# Low-bias conductance of a trap-free n-i-n diode

An undoped layer between two electron-rich contacts conducts at low bias because electrons spill into it from both sides. This page derives the resulting conductance per area,

$$G=\frac{4\pi^2\,\varepsilon\mu}{L^3}\,\frac{kT}{q},$$

and the voltage at which this linear law crosses the Mott–Gurney law.

## Premises and conventions

The layer occupies $0<x<L$, and all quantities depend on $x$ alone. Here $q>0$ is the elementary charge, $\varepsilon$ the absolute permittivity, $\phi$ the electrostatic potential, $n$ the electron density and $V_T=kT/q$ the thermal voltage.

1. Electrons are the mobile charge. Holes, dopants and traps contribute no charge, and there is no generation or recombination.
2. Electrons obey Boltzmann statistics, with a constant mobility $\mu$ and the Einstein relation $D=\mu V_T$.
3. The contacts are ideal injectors: $n\to\infty$ at $x=0$ and at $x=L$.
4. The state is steady and the temperature is uniform.

The bias $V$ is applied to the contact at $x=L$, relative to the one at $x=0$. For $V>0$ electrons move towards $+x$. The current density $J$ is counted positive in this case, so it is the conventional current towards $-x$.

## Step 1: voltage as an integral over the layer

Electrons drift towards higher potential and diffuse towards lower density. Their current is therefore

$$J=q\mu n\,\frac{d\phi}{dx}-q\mu V_T\,\frac{dn}{dx}.$$

Define the electron quasi-Fermi potential, up to a constant, by

$$\psi=\phi-V_T\ln\frac{n}{n_{\rm ref}},$$

where $n_{\rm ref}$ is any fixed density. Its derivative is $\phi'-V_T n'/n$, so that

$$J=q\mu n\,\frac{d\psi}{dx}.$$

The applied voltage is the difference of $\psi$ between the contacts. Continuity makes $J$ independent of $x$, and integration gives

$$V=\psi(L)-\psi(0)=\frac{J}{q\mu}\int_0^L\frac{dx}{n(x)}.\tag{1}$$

This holds at any bias, with $n$ the density at that bias. As $V\to0$ the density tends to its equilibrium form $n_0$, and

$$G=\lim_{V\to0}\frac JV=\frac{q\mu}{\int_0^L dx/n_0(x)}.\tag{2}$$

Step 4 proves that this limit may be taken under the integral.

## Step 2: equilibrium density

In equilibrium $J=0$, so $\psi$ is constant and $n_0\propto e^{\phi/V_T}$. The density diverges at both ends, hence $\phi$ has a minimum at some interior point $x_m$. Let $n_m$ be the density there and set

$$u=\frac{\phi-\phi(x_m)}{V_T},\qquad n_0=n_m e^{u},\qquad u(x_m)=u'(x_m)=0.$$

The charge density is $-qn_0$, so Poisson's equation reads $\varepsilon\phi''=qn_0$. In terms of $u$,

$$u''=2\kappa^2e^{u},\qquad 2\kappa^2=\frac{q\,n_m}{\varepsilon V_T}.\tag{3}$$

Multiply by $2u'$ and integrate from $x_m$:

$$u'^2=4\kappa^2\left(e^{u}-1\right).$$

To the right of $x_m$ the slope is positive, because $u''>0$. Substitute $e^{u}=1/\cos^2\theta$ with $0\le\theta<\pi/2$. Then $u=-2\ln\cos\theta$, $u'=2\theta'\tan\theta$ and $\sqrt{e^u-1}=\tan\theta$. The first-order equation becomes

$$2\theta'\tan\theta=2\kappa\tan\theta\quad\Rightarrow\quad\theta=\kappa(x-x_m).$$

Equation (3) and the conditions at $x_m$ are unchanged by reflection about $x_m$, so the solution is even in $x-x_m$:

$$n_0(x)=\frac{n_m}{\cos^2[\kappa(x-x_m)]}.$$

It diverges at the distance $\pi/(2\kappa)$ on either side of $x_m$. These two points have to be the contacts. Therefore $x_m=L/2$ and $\kappa=\pi/L$. Equation (3) then fixes the minimum density:

$$n_m=\frac{2\pi^2\varepsilon kT}{q^2L^2},\qquad n_0(x)=\frac{n_m}{\cos^2\!\left[\pi\left(\frac xL-\frac12\right)\right]}=\frac{n_m}{\sin^2(\pi x/L)}.\tag{4}$$

The density in the middle follows from $\varepsilon$, $T$ and $L$ alone. Under the premises, it contains no property of the contacts.

## Step 3: the conductance

The integral in (2) is elementary:

$$\int_0^L\frac{dx}{n_0}=\frac1{n_m}\int_0^L\sin^2\frac{\pi x}{L}\,dx=\frac{L}{2n_m}.$$

Hence

$$G=\frac{2q\mu n_m}{L}=\frac{4\pi^2\varepsilon\mu V_T}{L^3},\qquad J\simeq 4\pi^2\,\frac{kT}{q}\,\frac{\varepsilon\mu V}{L^3}\quad(V\to0).\tag{5}$$

Two readings help when using this formula:

- The layer conducts twice as well as a uniform layer of density $n_m$. One power of $1/L$ comes from the path length and two come from $n_m$.
- The resistance sits in the middle. Two edge strips of width $\delta L$ each hold the fraction $2\delta-\sin(2\pi\delta)/\pi$ of it. For $\delta=1/10$, a fifth of the layer holds 1.29 % of the resistance.

## Step 4: solution at finite bias

The same premises can be solved for any current. This justifies the limit in (2) and gives the high-bias law needed for the crossing.

**Reduction to a linear equation.** Let $F=d\phi/dx$. Poisson's equation gives $n=\varepsilon F'/q$, and the current equation becomes

$$J=\varepsilon\mu\left(FF'-V_TF''\right).$$

One integration, with a constant $K$, yields

$$\varepsilon\mu\left(\tfrac12F^2-V_TF'\right)=Jx+K.$$

Put $F=-2V_T\,w'/w$. The terms in $w'^2$ cancel, and the bracket equals $2V_T^2\,w''/w$. With $y=x/L$, and primes on $w$ from here on meaning $d/dy$,

$$w''=(jy-c)\,w,\qquad j=\frac{JL^3}{2\varepsilon\mu V_T^2},\tag{6}$$

where $c$ is a constant proportional to $-K$. The density is

$$n=\frac{2\varepsilon V_T}{qL^2}\,\frac{P}{w^2},\qquad P=w'^2+(c-jy)\,w^2.\tag{7}$$

It diverges where $w$ vanishes. The contacts therefore require $w(0)=w(1)=0$, with no zero between. So $c$ is the lowest eigenvalue of $-w''+jyw=cw$ with these end conditions. By Sturm–Liouville theory it exists for each $j$, and its eigenfunction has no interior zero.

**Voltage.** Take $j\ge0$. Differentiating $P$ and using (6) gives $P'=-jw^2$. Thus $P$ falls from $w'(0)^2$ to $w'(1)^2>0$, which confirms $n>0$. Insert (7) into (1):

$$\frac V{V_T}=j\int_0^1\frac{w^2}{P}\,dy=-\int_0^1\frac{P'}{P}\,dy=2\ln\left|\frac{w'(0)}{w'(1)}\right|.\tag{8}$$

**Low-bias limit.** The lowest eigenvalue and its normalised eigenfunction depend continuously on $j$. As $j\to0$, up to a constant factor in $w$, they become $c=\pi^2$ and $w=\sin\pi y$, for which $P=\pi^2$. The first integral in (8) then gives

$$\frac{V}{V_T\,j}\to\frac1{\pi^2}\int_0^1\sin^2(\pi y)\,dy=\frac1{2\pi^2}.$$

So $j\to2\pi^2V/V_T$. Inserting the definition of $j$ reproduces (5). Negative bias follows by exchanging the contacts.

**Airy form.** For $j>0$ let $\xi=j^{1/3}y-c\,j^{-2/3}$, which turns (6) into Airy's equation $d^2w/d\xi^2=\xi w$. Call the end values $a=\xi(0)$ and $b=\xi(1)$, so that $j=(b-a)^3$. The function

$$w=\mathrm{Bi}(a)\,\mathrm{Ai}(\xi)-\mathrm{Ai}(a)\,\mathrm{Bi}(\xi)$$

vanishes at $a$. It vanishes at $b$ if

$$\mathrm{Ai}(a)\,\mathrm{Bi}(b)=\mathrm{Ai}(b)\,\mathrm{Bi}(a).\tag{9}$$

Condition (9) means $\mathrm{Ai}(a)=r\,\mathrm{Ai}(b)$ and $\mathrm{Bi}(a)=r\,\mathrm{Bi}(b)$ with one common factor $r$. The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ then gives $dw/d\xi=-1/\pi$ at $a$ and $-r/\pi$ at $b$. Equation (8) becomes, where $\mathrm{Bi}(b)\neq0$,

$$\frac{V}{V_T}=2\ln\left|\frac{\mathrm{Bi}(b)}{\mathrm{Bi}(a)}\right|.\tag{10}$$

## Step 5: high-bias law and crossing voltage

Measure position by $t=\xi-a$, which runs from 0 to $j^{1/3}$. Then $-a$ is the lowest eigenvalue of $-d^2w/dt^2+tw=-a\,w$ on this interval. A longer interval lowers it, so $-a$ stays bounded above as $j\to\infty$, and $b=a+j^{1/3}\to\infty$.

In this limit $\mathrm{Ai}(b)/\mathrm{Bi}(b)\to0$, and (9) sends $a$ to a zero of $\mathrm{Ai}$. Since $w$ has no interior zero, it is the zero closest to the origin, $a_1$. There $\mathrm{Bi}(a_1)\ne0$. With $\ln\mathrm{Bi}(b)\simeq\frac23b^{3/2}$ for large $b$, equation (10) gives

$$\frac V{V_T}\simeq\frac43\,b^{3/2},\qquad j\simeq b^3\simeq\frac9{16}\left(\frac V{V_T}\right)^2.$$

Restoring units yields the Mott–Gurney law:

$$J\simeq\frac98\,\frac{\varepsilon\mu V^2}{L^3}\qquad(V/V_T\to\infty).\tag{11}$$

Equating the right-hand sides of (5) and (11), and discarding $V=0$, gives

$$V_\times=\frac{32\pi^2}{9}\,\frac{kT}{q}.\tag{12}$$

The factor $\varepsilon\mu/L^3$ is common to both laws, so $V_\times$ depends on temperature but not on thickness, permittivity or mobility.

$V_\times$ is the crossing of two limiting lines, and the current itself lies above them there. Solving (9) and (10) at $V=V_\times$ gives $a=$ −2.338 and $b=$ 8.958. The current $j=(b-a)^3$ is then 2.08 times the value shared by the two lines.

The reduced current $j$ is varied along the horizontal axis, and the voltage $V/V_T$ from (9) and (10) is plotted with the limiting laws (5) and (11); in these units no material parameter, thickness or temperature has to be fixed. The full solution follows the linear law at small $j$ and approaches the Mott–Gurney law at large $j$. Around the crossing it lies visibly below both lines, so a given current needs less voltage than either law predicts.

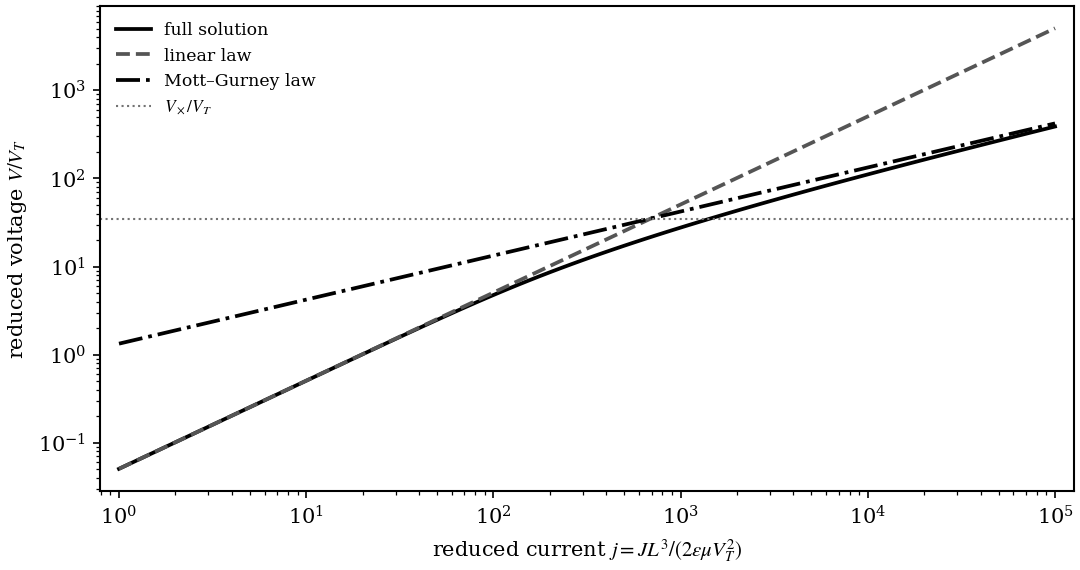

## Illustration: silicon n⁺-i-n⁺ diode

Take a silicon layer with $L=$ 0.5 µm at $T=$ 300 K. The static dielectric constant is 11.7 (compiled value, Ioffe Institute, 300 K). The mobility is an assumed 1000 cm²/(V s), so the conductance and currents below belong to this model. The n⁺ regions are treated as the ideal contacts of premise 3.

**Density.** The thermal voltage is $V_T=$ 25.9 mV. Equation (4) gives a minimum density $n_m=$ 1.32 × 10¹⁵ cm⁻³.

**Holes.** For an assumed intrinsic density of 10¹⁰ cm⁻³, the mass-action law $p_0=n_i^2/n_0$ puts the largest equilibrium hole density in the middle of the layer. It is 7.58 × 10⁴ cm⁻³, less than $10^{-9}$ of the electron density there. This supports the neglect of hole charge in the equilibrium calculation.

**Conductance.** Equation (5) gives

| Quantity | Value |
|---|---|
| Conductance per area $G$ | 8460 S/cm² |
| Current density at 10 mV, linear law | 84.6 A/cm² |
| Crossing voltage $V_\times$ | 0.907 V |
| Current density of both limiting laws at $V_\times$ | 7670 A/cm² |
| Current density from (9) and (10) at $V_\times$ | 1.60 × 10⁴ A/cm² |

**Check of the linear law.** Insert the tabulated current density for 10 mV into the finite-bias solution. Equations (9) and (10) return a voltage of 9.995 mV, which agrees with the applied bias to within one per cent. At this bias the diode is in its linear range.

**Effect of thickness.** Halving $L$ at the same temperature and mobility multiplies $n_m$ by 4 and $G$ by 8, while $V_\times$ stays at 0.907 V.